# Differential space warp: nuclear forces in variational Monte Carlo

**Conventions.** Hartree atomic units are used. Electrons sit at $\mathbf r_i$ and clamped nuclei at $\mathbf R_I$. The Hamiltonian is $\hat H=-\tfrac12\sum_i\nabla_i^2+V$, with a local potential $V$ that contains any repulsion between the nuclei. The trial function $\Psi$ is real and depends on both sets of positions. Averages, the local energy and the variational energy are

$$\langle f\rangle=\frac{\int\Psi^2 f}{\int\Psi^2},\qquad E_L=\frac{\hat H\Psi}{\Psi},\qquad E=\langle E_L\rangle ,$$

with integrals over all electron positions. The force on nucleus $I$ is $\mathbf F_I=-dE/d\mathbf R_I$. The symbol $\partial_I$ means $\partial/\partial\mathbf R_I$ at fixed electron positions, including any prescribed dependence of the parameters of $\Psi$ on the nuclei. A *sample* is one configuration drawn from $\Psi^2$. An *estimator* of $dE/d\mathbf R_I$ is a function of the sample whose mean is that derivative.

**Premises.** $\Psi$ is smooth away from the points where two particles meet, and near those points $\Psi\hat H\Psi$ grows no faster than the inverse distance. $\Psi$ and its derivatives decay at least exponentially at infinity. Derivatives with respect to $\mathbf R_I$ may be taken under the integral.

Answer each prediction before reading the solution behind it.

## Problem 1. Move a nucleus and hold the electrons

Find an estimator of $dE/d\mathbf R_I$ by differentiating at fixed electron positions.

*Predict: is the mean of $\partial_I E_L$ the whole answer?*

**Solution.** Both the averaged quantity and the probability density depend on $\mathbf R_I$. Since $\partial_I\Psi^2=2\Psi^2\,\partial_I\ln|\Psi|$, the quotient rule gives

$$\frac{dE}{d\mathbf R_I}=\langle\partial_I E_L\rangle+2\langle E_L\,\partial_I\ln|\Psi|\rangle-2E\,\langle\partial_I\ln|\Psi|\rangle .$$

The last term comes from the normalisation. Thus $dE/d\mathbf R_I=\langle\mathbf g_I^0\rangle$, with the *bare estimator*

$$\mathbf g_I^0=\partial_I E_L+2(E_L-E)\,\partial_I\ln|\Psi| . \tag{1}$$

The second term accounts for the change of the density.

## Problem 2. The noise of a lone atom

A model atom has one electron at distance $r$ from its nucleus, with potential and trial orbital

$$v(r)=\frac{s(s+1)}{2r^2}-\frac1r,\qquad \phi(r)=r^s e^{-\kappa r-br^2},\qquad \kappa=\frac1{s+1}.$$

Hydrogen has $s=0$. The valence electron of lithium is modelled with an assumed $s$ = 0.5, for which the repulsive term stands for the core. Both orbitals have an assumed $b$ = 0.01 bohr⁻². Find the mean and the variance of one Cartesian component of (1).

*Predict: the energy does not depend on where the atom is. Does each sample therefore return zero?*

**Solution.** Define $\lambda=d\ln\phi^2/dr=2s/r-2\kappa-4br$. The radial Laplacian gives

$$\frac{\nabla^2\phi}{\phi}=\frac{\lambda^2}{4}+\frac{\lambda'}{2}+\frac{\lambda}{r}.$$

In the local energy $e=v-\nabla^2\phi/(2\phi)$ the terms in $1/r^2$ and $1/r$ cancel, leaving

$$e(r)=(2s+3)b-\tfrac12(\kappa+2br)^2,\qquad e'(r)=-2b(\kappa+2br).$$

Write $\varepsilon=\langle e\rangle$ and $\delta=e-\varepsilon$. Let $\mu$ be the cosine of the angle between the electron's position, measured from the nucleus, and the direction in which the nucleus is moved. That motion changes $r$ at the rate $-\mu$, so

$$g^0=-\mu\,\tau(r),\qquad \tau=e'+\delta\lambda .$$

One-electron averages are

$$\langle f\rangle=\int_0^\infty dr\,p(r)\,\frac12\int_{-1}^{1}d\mu\,f,\qquad p(r)=\frac{r^2\phi^2}{\int_0^\infty r^2\phi^2\,dr}. \tag{2}$$

The angular means of $\mu$ and $\mu^2$ are $0$ and $1/3$. Hence $\langle g^0\rangle=0$, and the variance is $\langle\tau^2\rangle/3$. Radial quadrature gives these values for the two models:

| Model atom | $\varepsilon$ (hartree) | $\sqrt{\langle\delta^2\rangle}$ (hartree) | Standard deviation of $g^0$ (hartree/bohr) |
|---|---|---|---|
| H | -0.4994 | 0.0170 | 0.0234 |
| Li | -0.2204 | 0.0191 | 0.0134 |

The mean force vanishes, but the samples scatter: displacing the nucleus changes the position of every sampled electron relative to it. For $b=0$ the orbital is an eigenfunction, $e$ is constant and the scatter disappears.

## Problem 3. Let the electrons follow

Choose bounded, continuous, piecewise smooth weights $w_I(\mathbf r)$ with bounded gradients and

$$\sum_I w_I(\mathbf r)=1 . \tag{3}$$

When the nuclei move by $d\mathbf R_I$, move each electron to

$$\mathbf r_i'=\mathbf r_i+\sum_I w_I(\mathbf r_i)\,d\mathbf R_I , \tag{4}$$

with the weights of the undisplaced geometry. This map is the *space warp*. Find its Jacobian to first order.

*Predict: does the map preserve volume?*

**Solution.** For small enough displacements, the bounded gradients make the added term in (4) a contraction, so the map is one-to-one and onto. For one electron its matrix of derivatives is

$$\frac{\partial r'_{i\alpha}}{\partial r_{i\beta}}=\delta_{\alpha\beta}+\sum_I dR_{I\alpha}\,\frac{\partial w_I}{\partial r_{i\beta}},$$

where $\alpha,\beta$ label Cartesian components and $\delta_{\alpha\beta}$ is the Kronecker symbol. To first order $\det(1+M)=1+\operatorname{tr}M$. Each electron is mapped independently, so the full Jacobian is the product of the one-electron determinants:

$$J=1+\sum_I d\mathbf R_I\cdot\sum_i\nabla w_I(\mathbf r_i)+O(dR^2). \tag{5}$$

Volume is preserved where the weights are constant. When a single nucleus moves, a one-electron volume element is stretched or compressed where the weight of that nucleus varies along the displacement.

## Problem 4. Differentiate along the warp

Use (4) as a change of integration variables in the energy of the displaced geometry, and extract the derivative.

*Predict: the Jacobian multiplies $\Psi^2$. With what factor will $\nabla w_I$ stand beside the derivative of $\ln|\Psi|$?*

**Solution.** Let a prime denote evaluation at the warped electrons and displaced nuclei. The change of variables gives

$$E'=\frac{\int J\,\Psi'^2E_L'}{\int J\,\Psi'^2}.$$

By the chain rule, any function of the positions changes to first order by $f'-f=\sum_I d\mathbf R_I\cdot\mathbf D_I f$, where

$$\mathbf D_I=\partial_I+\sum_i w_I(\mathbf r_i)\,\nabla_i . \tag{6}$$

Combining this with (5),

$$J\,\Psi'^2=\Psi^2\Big(1+2\sum_I d\mathbf R_I\cdot\mathbf B_I\Big),\qquad \mathbf B_I=\mathbf D_I\ln|\Psi|+\frac12\sum_i\nabla w_I(\mathbf r_i).$$

The factor is $1/2$ because the transformed amplitude is $\sqrt J\,\Psi'$. After division by $\int\Psi^2$, the numerator of $E'$ is $E+\sum_I d\mathbf R_I\cdot\langle\mathbf D_IE_L+2E_L\mathbf B_I\rangle$, and the denominator is $1+2\sum_I d\mathbf R_I\cdot\langle\mathbf B_I\rangle$. Expanding the quotient gives the **differential space-warp formula**

$$\boxed{\frac{dE}{d\mathbf R_I}=\langle\mathbf D_IE_L\rangle+2\Big\langle(E_L-E)\Big(\mathbf D_I\ln|\Psi|+\frac12\sum_i\nabla w_I(\mathbf r_i)\Big)\Big\rangle} \tag{7}$$

Its estimator is $\mathbf g_I=\mathbf D_IE_L+2(E_L-E)\mathbf B_I$. Every ingredient is evaluated at the undisplaced geometry, so one set of samples serves for all nuclei and all directions.

## Problem 5. Check that the mean is unchanged

Show directly that $\langle\mathbf g_I\rangle=\langle\mathbf g_I^0\rangle$. Then find the error made by dropping the Jacobian term.

*Predict: what form must $\Psi^2(\mathbf g_I-\mathbf g_I^0)$ take if its integral is to vanish for arbitrary weights?*

**Solution.** Subtracting (1) gives

$$\mathbf g_I-\mathbf g_I^0=\sum_i\Big[w_I\nabla_iE_L+(E_L-E)\big(2w_I\nabla_i\ln|\Psi|+\nabla w_I\big)\Big],$$

with $w_I$ taken at $\mathbf r_i$. The three terms are those of the product rule:

$$\mathbf g_I-\mathbf g_I^0=\frac1{\Psi^2}\sum_i\nabla_i\Big[w_I(\mathbf r_i)\,\Psi^2(E_L-E)\Big]. \tag{8}$$

Averaging cancels the factor $1/\Psi^2$ and leaves the integral of a total derivative, which reduces to surface terms. The bracket equals $w_I\Psi(\hat H-E)\Psi$. It decays at infinity and is continuous across the nodes of $\Psi$. On a sphere of radius $\rho$ around a point where two particles meet, it grows at most as $1/\rho$ while the area shrinks as $\rho^2$. All surface terms vanish, and the two means agree.

Without the Jacobian term the estimator loses $(E_L-E)\sum_i\nabla w_I(\mathbf r_i)$. The force, which is minus the mean, then acquires the error

$$\Delta\mathbf F_I=\Big\langle(E_L-E)\sum_i\nabla w_I(\mathbf r_i)\Big\rangle . \tag{9}$$

## Problem 6. Sum over the nuclei

Suppose that $V$ and $\Psi$ are unchanged when all electrons and nuclei are translated together. Evaluate $\sum_I\mathbf g_I$ for a single sample, and apply the result to an isolated atom.

*Predict: condition (3) has not been used yet. What does it make of $\sum_I\mathbf D_I$?*

**Solution.** By (3) and (6),

$$\sum_I\mathbf D_I=\sum_I\partial_I+\sum_i\nabla_i ,$$

which generates a rigid translation of the whole system. It annihilates $\Psi$ and $\hat H\Psi$, and hence $\ln|\Psi|$ and $E_L$. The gradient of (3) gives $\sum_I\nabla w_I=0$. Therefore $\sum_I\mathbf D_IE_L=0$ and $\sum_I\mathbf B_I=0$ separately, and

$$\sum_I\mathbf g_I=0\quad\text{for every sample}. \tag{10}$$

The cancellation holds whatever number is inserted for $E$, so it survives the replacement of $E$ by a sample mean.

An isolated atom has one nucleus. Then $w=1$, the sum (10) has a single term, and $\mathbf g=0$ identically. The scatter of Problem 2 is removed, whether or not $\Psi$ is an eigenfunction.

## Problem 7. Choose the weights

Suppose that $E_L$ contains a term proportional to $1/\rho$, with $\rho=|\mathbf r_i-\mathbf R_K|$, and that $\Psi\ne0$ at $\rho=0$. Find a condition on the weights that makes the derivative of this term square integrable. Then examine a node of $\Psi$.

*Predict: how should an electron move when it sits on a nucleus?*

**Solution.** From (6),

$$\mathbf D_I\frac1\rho=\big[w_I(\mathbf r_i)-\delta_{IK}\big]\,\nabla_i\frac1\rho .$$

In the bare estimator the weight is absent. For $I=K$ the derivative then scales as $\rho^{-2}$, and its mean square contains the divergent integral $\int_0\rho^{-4}\rho^2\,d\rho$. Now require

$$w_I(\mathbf R_K)=\delta_{IK}, \tag{11}$$

so that an electron on a nucleus moves with that nucleus. The bracket is then $O(\rho)$, the derivative is $O(1/\rho)$, and its mean square is finite. For any set of distinct nuclei, (3) and (11) are met by

$$w_I(\mathbf r)=\frac{|\mathbf r-\mathbf R_I|^{-4}}{\sum_K|\mathbf r-\mathbf R_K|^{-4}},$$

because the term of the nearest nucleus dominates the sum as $\mathbf r$ approaches it.

Near a simple node, let $y$ be the signed distance from the nodal surface, with $\Psi\propto y$ and $E_L\simeq a/y$. The leading terms of $\mathbf g_I$ are

$$-\frac{a\,\mathbf D_Iy}{y^2}+\frac{2a\,\mathbf D_Iy}{y^2}=\frac{a\,\mathbf D_Iy}{y^2}.$$

The mean square contains $\int_0y^{-4}y^2\,dy$, which diverges unless $a\,\mathbf D_Iy$ vanishes on the node. Condition (11) thus controls the Coulomb terms without ensuring a finite variance at nodes. The trial function of the following problems has no nodal surface.

## Problem 8. Build the estimator for dissociated LiH

Put Li at $z=0$ and H at $z=R$, with $R$ = 10 bohr. The assumed model of the dissociated molecule consists of the two atoms of Problem 2, with no interaction between them. Electron 1 belongs to Li, electron 2 has the opposite spin and belongs to H, and

$$\Psi=\phi_1(r_1)\,\phi_2(r_2),\qquad E_L=e_1(r_1)+e_2(r_2).$$

Each $r_i$ is measured from the electron's own nucleus, and subscripts 1 and 2 on atomic functions mean Li and H. The energy $E=\varepsilon_1+\varepsilon_2$ is independent of $R$, so the force in this model is zero.

Let the weights switch across a slab of half-width $d<R/2$ around the midplane:

$$\ell(x)=\begin{cases}0,&x\le R/2-d,\\ \dfrac{x-R/2+d}{2d},&|x-R/2|<d,\\ 1,&x\ge R/2+d,\end{cases}$$

with $w_{\rm H}=\ell(z)$ and $w_{\rm Li}=1-\ell(z)=\ell(R-z)$. These weights satisfy (3) and (11). Find the $z$ component $g_{\rm H}$ of the warped estimator.

*Predict: which electron positions can still produce a nonzero sample?*

**Solution.** Measure each electron's axial coordinate from its own nucleus towards the other one: $x_1=z_1$ and $x_2=R-z_2$. Put $\mu_i=x_i/r_i$, $\ell_i=\ell(x_i)$, and let $\ell_i'$ be the slope of $\ell$ at $x_i$.

When H moves along $z$, electron 1 is dragged at the rate $\ell_1$ while Li stays put, so $D_{\rm H}r_1=\ell_1\mu_1$. Electron 2 lags behind its proton at the rate $1-w_{\rm H}=\ell_2$, so $D_{\rm H}r_2=\ell_2\mu_2$. At either electron, $\partial w_{\rm H}/\partial z=\ell_i'$. Consequently

$$D_{\rm H}E_L=\sum_i\ell_i\mu_i e_i',\qquad 2B_{\rm H}=q_1+q_2,\qquad q_i=\ell_i\mu_i\lambda_i+\ell_i' .$$

Insert $E_L-E=\delta_1+\delta_2$ and collect the terms that involve a single electron:

$$g_{\rm H}=t_1+t_2+\delta_1q_2+\delta_2q_1,\qquad t_i=\ell_i\mu_i\tau_i+\delta_i\ell_i' . \tag{12}$$

The model is translation invariant, so (10) gives $g_{\rm Li}=-g_{\rm H}$. If both electrons lie on their own side of the slab, $x_i<R/2-d$, then every $\ell_i$ and $\ell_i'$ vanishes and the sample is zero. A nonzero sample needs an electron that has entered or crossed the slab.

## Problem 9. Reduce the variance to atomic averages

Find the variance of (12) and of the two bare estimators.

*Predict: does the bare noise on H fall to its isolated-atom value as Li recedes?*

**Solution.** The one-electron functions are total derivatives divided by the density:

$$q_i=\frac1{\phi_i^2}\frac{\partial(\ell_i\phi_i^2)}{\partial x_i},\qquad t_i=\frac1{\phi_i^2}\frac{\partial(\ell_i\delta_i\phi_i^2)}{\partial x_i}.$$

Hence $\langle q_i\rangle=\langle t_i\rangle=0$, and $\langle\delta_i\rangle=0$ by definition. The electrons are independent under $\Psi^2$, so $\langle g_{\rm H}\rangle=0$, as Problem 5 requires. In the square of (12), each cross term contains a factor of zero mean, except the product of the last two terms. The variance is

$$\sigma^2=\langle t_1^2\rangle+\langle t_2^2\rangle+\langle\delta_1^2\rangle\langle q_2^2\rangle+\langle\delta_2^2\rangle\langle q_1^2\rangle+2\langle\delta_1q_1\rangle\langle\delta_2q_2\rangle . \tag{13}$$

The bare estimator for H has $w_{\rm H}=0$ everywhere, which amounts to $\ell_1=0$, $\ell_2=1$ and $\ell_i'=0$. The one for Li follows by exchanging the atoms. Therefore

$$\sigma_{0,\rm H}^2=\tfrac13\big[\langle\tau_2^2\rangle+\langle\delta_1^2\rangle\langle\lambda_2^2\rangle\big],\qquad \sigma_{0,\rm Li}^2=\tfrac13\big[\langle\tau_1^2\rangle+\langle\delta_2^2\rangle\langle\lambda_1^2\rangle\big]. \tag{14}$$

Neither expression depends on $R$. The first term in each is the isolated-atom variance of Problem 2. The second couples the energy fluctuation of the other atom to the moving orbital, and it persists at any separation.

## Problem 10. Evaluate the noise at 10 bohr

Evaluate (13) and (14) for assumed half-widths of 2, 0.5 and 0.01 bohr. For the first of these, also find the fraction of samples that vanish and the error (9) caused by dropping the Jacobian.

*Predict: a thinner slab lets more electrons move rigidly with their own nucleus. Is a sharp cut at the midplane the best choice?*

**Solution.** In the averages (2), the integrands are piecewise polynomials in $\mu$, since $x=r\mu$. Integrating them and doing the radial integrals by quadrature gives the model's standard deviations per sample, in hartree/bohr:

| Estimator | Force on H | Force on Li |
|---|---|---|
| Bare | 0.0327 | 0.0168 |
| Warped, $d$ = 2 bohr | 0.00302 | 0.00302 |
| Warped, $d$ = 0.5 bohr | 0.00440 | 0.00440 |
| Warped, $d$ = 0.01 bohr | 0.0266 | 0.0266 |

The thinnest slab is the noisiest of the three, and the Jacobian term explains why. For $r>R/2+d$ the slab covers an interval $2d/r$ of $\mu$, in which $\ell'^2=1/(4d^2)$. The angular mean of $\ell'^2$ is therefore $1/(4dr)$. The other terms of (13) stay bounded as $d\to0$, so

$$\sigma^2\simeq\frac1{4d}\int_{R/2}^\infty\frac{dr}{r}\Big[p_1\big(\delta_1^2+\langle\delta_2^2\rangle\big)+p_2\big(\delta_2^2+\langle\delta_1^2\rangle\big)\Big].$$

The variance diverges in the limit of a sharp cut.

The standard deviation in this thin-slab limit rises as $d^{-1/2}$ when the slab narrows, passing the bare value for Li near $d$ = 0.025 bohr and that for H near 0.0066 bohr. The plot compares it, at $R$ = 10 bohr, with the full result (13) for the three half-widths of the table. The thinnest slab follows the limit closely, while the two wider ones lie above it but well below both bare values.

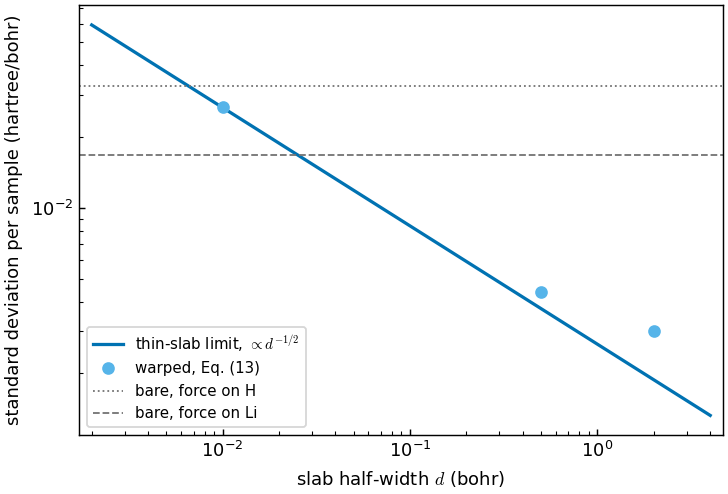

Now take $d$ = 2 bohr and write $x_0=R/2-d$. Electron $i$ has entered or crossed the slab with probability

$$P_i=\frac12\int_{x_0}^\infty p_i(r)\Big(1-\frac{x_0}{r}\Big)dr .$$

This gives $P_1$ = 0.0428 and $P_2$ = 0.00373. The fraction of samples with both electrons on their own side, and hence with zero force, is $(1-P_1)(1-P_2)$, or 95.4 percent.

Because the electrons are independent and $\langle\delta_i\rangle=0$, the error (9) reduces to

$$\Delta F_{\rm H}=\langle\delta_1\ell_1'\rangle+\langle\delta_2\ell_2'\rangle ,$$

which equals −3.60 × 10⁻⁴ hartree/bohr. Its negative sign means that dropping the Jacobian would produce an attraction between two atoms that do not interact.

With the Jacobian kept, the mean force is zero, and the forces on Li and H cancel in every sample. The standard error of $M$ independent samples is $\sigma/\sqrt M$, so the number needed for a given error is proportional to the variance. For this model of LiH at 10 bohr, the warp with $d$ = 2 bohr reduces that number by a factor of 117 for the force on H and 30.8 for the force on Li.